# Optimal finite-time pulling of a harmonic trap

A harmonic trap of stiffness $k$ is moved by a distance $d$ in a time $\tau$ and drags an overdamped particle with friction coefficient $\gamma$. This page derives the smallest mean work over all protocols of that duration:

$$\overline W_{\min}=\frac{\gamma d^2}{\tau+2\gamma/k},\qquad \lambda^*(t)=d\,\frac{t+\gamma/k}{\tau+2\gamma/k}\quad(0<t<\tau).\tag{1}$$

The trap centre $\lambda^*$ jumps by the same distance at the start and at the end, and moves at constant speed in between. The last sections turn the mean work into a number of pulling runs and apply the result to a K$^+$ ion in water.

## Premises and conventions

1. **Energy.** The pulling coordinate is $x$. The potential of mean force without the trap is flat along $x$, so the energy that depends on $x$ is
$$U(x,\lambda)=\tfrac{k}{2}(x-\lambda)^2 .\tag{2}$$

2. **Dynamics.** Inertia and memory in the friction are left out. With temperature $T$ and a standard Wiener process $B$,
$$\gamma\,dx=-k(x-\lambda)\,dt+\sqrt{2\gamma k_BT}\,dB .\tag{3}$$

3. **Start.** For $t<0$ the trap rests at $\lambda=0$ and the particle is in equilibrium with it: $x$ is Gaussian with mean 0 and variance $k_BT/k$.

4. **Protocol.** For $t>\tau$ the trap rests at $\lambda=d>0$. In between, $\lambda(t)$ may be any function with finitely many jumps that is continuously differentiable, with bounded derivative, between them. Jumps at $t=0$ and $t=\tau$ are allowed. The protocol is fixed in advance and does not react to the trajectory.

5. **Work.** Work is the energy change caused by moving the trap at fixed $x$, and it is positive when done on the particle. A smooth piece contributes $\int(\partial U/\partial\lambda)\,\dot\lambda\,dt$. A jump from $\lambda_-$ to $\lambda_+$ takes no time, so $x$ stays put and the contribution is $U(x,\lambda_+)-U(x,\lambda_-)$.

6. **End.** The particle need not be in equilibrium at $t=\tau$. It relaxes afterwards in a resting trap, which costs no further work.

An overbar or angle brackets denote the average over trajectories. The relaxation time of the trap is written $\theta=\gamma/k$.

## Step 1: the mean position

Let $m(t)=\langle x(t)\rangle$. The noise term in (3) has zero mean, so averaging gives

$$\gamma\dot m=k(\lambda-m),\qquad m(0)=0 .\tag{4}$$

The right-hand side stays finite when $\lambda$ jumps. Hence $m$ is continuous, and a jump of $\lambda$ shows up as a jump of $\dot m$. Solving (4) for the protocol gives

$$\lambda=m+\theta\dot m .\tag{5}$$

The trap can therefore be eliminated, and the search can run over mean paths $m(t)$.

## Step 2: the mean work as a functional of the mean path

Define the lead of the trap over the particle, $u=\lambda-m$. By (4), $ku=\gamma\dot m$.

**Smooth pieces.** From (2), $\partial U/\partial\lambda=k(\lambda-x)$, whose mean is $ku$. Since $\dot\lambda=\dot u+\dot m$, the mean power is

$$ku\dot\lambda=ku\dot u+ku\dot m=\frac{d}{dt}\left(\frac{k u^2}{2}\right)+\gamma\dot m^2 .$$

**Jumps.** Write $x=m+\delta$ with $\langle\delta\rangle=0$. Then $\langle(\lambda-x)^2\rangle=(\lambda-m)^2+\langle\delta^2\rangle$. The variance is the same just before and just after the jump and cancels in the difference. The mean work of the jump is

$$\frac{k}{2}\left(u_+^2-u_-^2\right).$$

**Sum.** Each smooth piece and each jump contributes its change of $ku^2/2$, and the smooth pieces add the drag term. The changes telescope. Before the start $u=0$, because $\lambda=0$ and $m=0$. After the last jump $u=d-m_\tau$, where $m_\tau=m(\tau)$. Therefore

$$\overline W=\gamma\int_0^\tau\dot m^2\,dt+\frac{k}{2}(d-m_\tau)^2 .\tag{6}$$

The first term is the drag dissipation of the mean motion. The second is the energy in the spring due to the mean displacement that remains at the end.

## Step 3: minimisation

**Fixed end point.** Hold $m_\tau$ fixed. The Cauchy–Schwarz inequality for the functions $\dot m$ and 1 gives

$$m_\tau^2=\left(\int_0^\tau\dot m\,dt\right)^2\le\tau\int_0^\tau\dot m^2\,dt ,$$

with equality when $\dot m$ is constant. So

$$\overline W\ge\frac{\gamma}{\tau}m_\tau^2+\frac{k}{2}(d-m_\tau)^2 .\tag{7}$$

**Best end point.** The right-hand side of (7) is a quadratic in $m_\tau$ with positive curvature. Its derivative vanishes when

$$\frac{2\gamma}{\tau}m_\tau=k(d-m_\tau)\quad\Longrightarrow\quad m_\tau=\frac{\tau d}{\tau+2\theta}.$$

The mean particle speed is then

$$v=\frac{m_\tau}{\tau}=\frac{d}{\tau+2\theta},\tag{8}$$

and the remaining distance is $d-m_\tau=2\theta v$. Inserting both into (7), with $k\theta=\gamma$, gives

$$\overline W_{\min}=\gamma v^2\tau+\frac{k}{2}(2\theta v)^2=\gamma v^2(\tau+2\theta)=\frac{\gamma d^2}{\tau+2\gamma/k}.$$

**The protocol.** The path $m^*(t)=vt$ starts at 0 and has constant speed, so it attains the bound. Equation (5) turns it into

$$\lambda^*(t)=vt+\theta v=d\,\frac{t+\theta}{\tau+2\theta},\qquad 0<t<\tau .$$

This protocol belongs to the class in premise 4, so the bound is reached and (1) is proved.

**The jumps.** Just after the start, $\lambda^*=\theta v$, while the trap was at 0 before. Just before the end, $\lambda^*=v(\tau+\theta)$, while the trap must finish at $d=v(\tau+2\theta)$. Both jumps have the length

$$a=\theta v=\frac{\theta d}{\tau+2\theta}.\tag{9}$$

The first jump sets up at once the lead $a$ that balances the drag at speed $v$, since $ka=\gamma v$.

## Step 4: the price of any other protocol

Write an arbitrary mean path as $m(t)=vt+\eta(t)$ with $\eta(0)=0$, and let $\eta_\tau=\eta(\tau)$. Then $d-m_\tau=2\theta v-\eta_\tau$, and (6) becomes

$$\overline W=\gamma v^2\tau+2\gamma v\eta_\tau+\gamma\int_0^\tau\dot\eta^2dt+2k\theta^2v^2-2k\theta v\eta_\tau+\frac{k}{2}\eta_\tau^2 .$$

The two terms linear in $\eta_\tau$ cancel because $k\theta=\gamma$. What remains is

$$\overline W=\overline W_{\min}+\gamma\int_0^\tau\dot\eta^2\,dt+\frac{k}{2}\eta_\tau^2 .\tag{10}$$

Both extra terms are non-negative. They vanish together when $\dot\eta=0$ wherever it is continuous, which with $\eta(0)=0$ means $\eta=0$. The optimal protocol is thus unique, apart from the value assigned to $\lambda$ at the instant of a jump.

## Step 5: where the work is spent

The lead $u$ goes from 0 to $a$ in the first jump, stays at $a$ during the ramp, and goes from $a$ to $2a$ in the last jump. The three mean contributions are

- first jump: $\tfrac12ka^2$,
- ramp: $ka\,v\tau=\gamma v^2\tau$,
- last jump: $\tfrac12k(4a^2-a^2)=\tfrac32ka^2$.

Their sum is $\gamma v^2\tau+2ka^2=\gamma v^2(\tau+2\theta)$, in agreement with (1). The jumps are equal in length, but the last one costs three times the work of the first.

## Step 6: comparison with a plain ramp

The ramp without jumps is $\lambda(t)=td/\tau$. The solution of (4) is

$$m(t)=\frac{d}{\tau}\left[t-\theta\left(1-e^{-t/\theta}\right)\right],$$

as substitution confirms. The lead is $u=(d/\tau)\,\theta(1-e^{-t/\theta})$. Integrating the mean power $ku\,d/\tau$ gives

$$\overline W_{\rm ramp}=\frac{\gamma d^2}{\tau^2}\left[\tau-\theta\left(1-e^{-\tau/\theta}\right)\right].\tag{11}$$

The ramp has a varying $\dot m$, so by (10) it costs more than the optimum at every finite $\tau$ and $k$.

Two limits connect the formulas:

- For $\tau\to0$, both (1) and (11) tend to $kd^2/2$, the mean work of one sudden jump by $d$.
- For $k\to\infty$ at fixed $\tau$ and $\gamma$, $\theta\to0$. The jumps (9) vanish, and both works tend to $\gamma d^2/\tau$.

## Step 7: from mean work to the number of runs

**The work is Gaussian.** In every contribution to the work $w$ of a single trajectory, $x$ enters linearly. For a jump,

$$U(x,\lambda_+)-U(x,\lambda_-)=k(\lambda_+-\lambda_-)\left(\frac{\lambda_++\lambda_-}{2}-x\right).\tag{12}$$

Equation (3) is linear with Gaussian noise and a Gaussian start, so $x(t)$ is a Gaussian process. Hence $w$ is Gaussian, with mean $\overline W$ and some variance $s^2$.

**The variance follows from the mean.** The start is in equilibrium, and at fixed $\lambda$ the dynamics (3) leaves the Boltzmann distribution of that trap stationary. The Jarzynski equality then holds: $\langle e^{-w/k_BT}\rangle=e^{-\Delta F/k_BT}$. The integral of $e^{-U/k_BT}$ over $x$ is $\sqrt{2\pi k_BT/k}$ for every $\lambda$, so $\Delta F=0$. For a Gaussian $w$ this reads

$$\exp\left(-\frac{\overline W}{k_BT}+\frac{s^2}{2(k_BT)^2}\right)=1\quad\Longrightarrow\quad s^2=2k_BT\,\overline W .\tag{13}$$

**Direct check for the optimum.** The deviation $\delta=x-m$ obeys (3) with $\lambda=0$ and starts in its stationary state, so $\langle\delta(t)\delta(t')\rangle=(k_BT/k)\,e^{-|t-t'|/\theta}$. The fluctuating part of the work is $-k\int\delta\,d\lambda$, where $d\lambda$ includes the two jumps $a=\theta v$. With $E=e^{-\tau/\theta}$, its variance is

$$s^2=k\,k_BT\left\{2a^2(1+E)+4av\theta(1-E)+2v^2\left[\tau\theta-\theta^2(1-E)\right]\right\}.$$

The braces hold the jump–jump, jump–ramp and ramp–ramp terms. All terms with $E$ cancel, which leaves $s^2=k\,k_BT\,(4\theta^2v^2+2v^2\tau\theta)=2k_BT\,\gamma v^2(\tau+2\theta)$, as (13) requires.

**Number of runs.** From $N$ independent pulls, form the average $A$ of $e^{-w/k_BT}$. The free-energy estimate is $-k_BT\ln A$. The mean of $A$ is 1. The second moment of a single factor is

$$\left\langle e^{-2w/k_BT}\right\rangle=\exp\left(-\frac{2\overline W}{k_BT}+\frac{2s^2}{(k_BT)^2}\right)=e^{2\overline W/k_BT}.$$

The variance of $A$ is therefore $(e^{2\overline W/k_BT}-1)/N$, and a relative standard error $r$ of $A$ requires

$$N=\frac{e^{2\overline W/k_BT}-1}{r^2}.\tag{14}$$

This increases with $\overline W$. At given $d$, $\tau$, $k$, $\gamma$ and $T$, the protocol (1) thus also minimises the number of runs.

## How to run the protocol

1. Equilibrate with the trap at 0.
2. At $t=0$, shift the trap to $a$ without moving any particle. Record the work (12).
3. Move the trap at speed $v$ for the time $\tau$, adding (12) for each small shift.
4. At $t=\tau$, shift the trap by a further $a$, which brings it to $d$. Record (12) once more and stop.

Leaving out the recorded work of steps 2 and 4 would lower the mean by $2ka^2$, according to Step 5.

## Numerical illustration: K$^+$ in bulk water

The model system is a K$^+$ ion in the rinse water above a silicon wafer. It is taken to be in the bulk of the liquid, where the potential of mean force is flat as premise 1 demands. The temperature is 300 K, and the diffusion coefficient is an assumed 2 nm$^2$/ns. A spring of stiffness 2 N/m pulls the ion by $d=$ 0.2 nm in $\tau=$ 4 ps.

The Einstein relation $\gamma=k_BT/D$ gives $\gamma=$ 2.07 × 10⁻¹² kg/s. The relaxation time is $\theta=\gamma/k=$ 1.04 ps, so $\tau+2\theta=$ 6.07 ps. The protocol then follows from (8) and (9):

- jump at each end: $a=$ 0.0341 nm,
- speed in between: $v=$ 0.0329 nm/ps.

The minimum mean work is

$$\frac{\overline W_{\min}}{k_BT}=\frac{d^2}{D(\tau+2\theta)}.$$

Its value is 3.29, made up of 0.281 from the first jump, 2.17 from the ramp and 0.843 from the last jump. The table compares it with the plain ramp (11) of the same duration. The number of runs is that of (14) for a required relative standard error $r=$ 0.1.

| Quantity | Optimal protocol | Plain ramp |
|---|---|---|
| Mean work in $k_BT$ | 3.29 | 3.73 |
| Mean work in meV | 85.2 | 96.5 |
| Standard deviation of the work in $k_BT$ | 2.57 | 2.73 |
| Number of runs $N$ | 7.26 × 10⁴ | 1.75 × 10⁵ |

In this model the two jumps lower the mean work by 11.7 percent. Because the work enters (14) through an exponential, the optimal protocol needs less than half as many runs as the plain ramp.

The optimal protocol takes less mean work than the plain ramp of equal duration over the whole plotted range of $\tau$, with $d=$ 0.2 nm, $k=$ 2 N/m, $D=$ 2 nm$^2$/ns and $T=$ 300 K held fixed. The gap is widest at intermediate durations. It closes towards sudden pulling, where both works tend to $kd^2/2$, and narrows again for slow pulling, where both works become small.

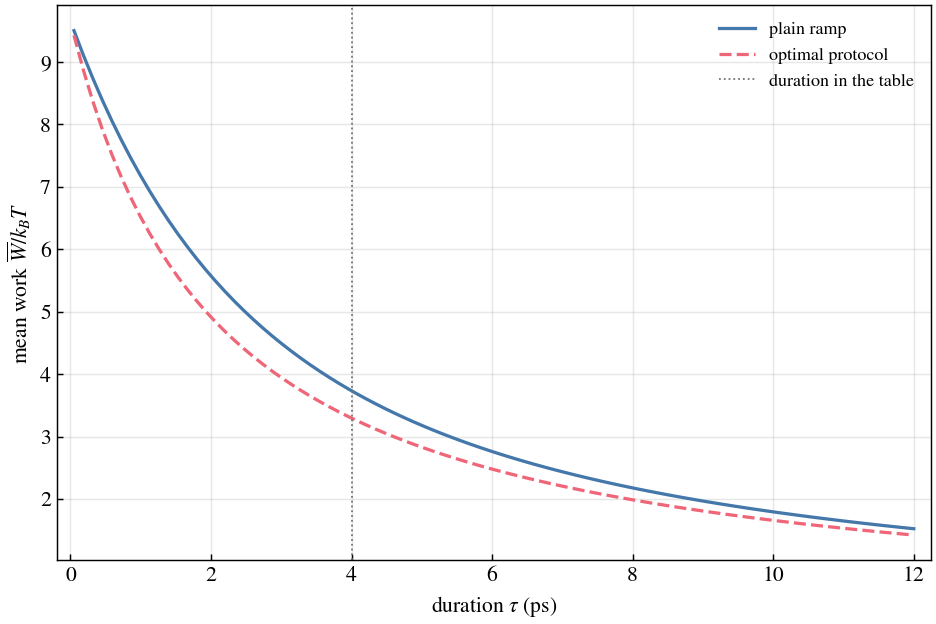

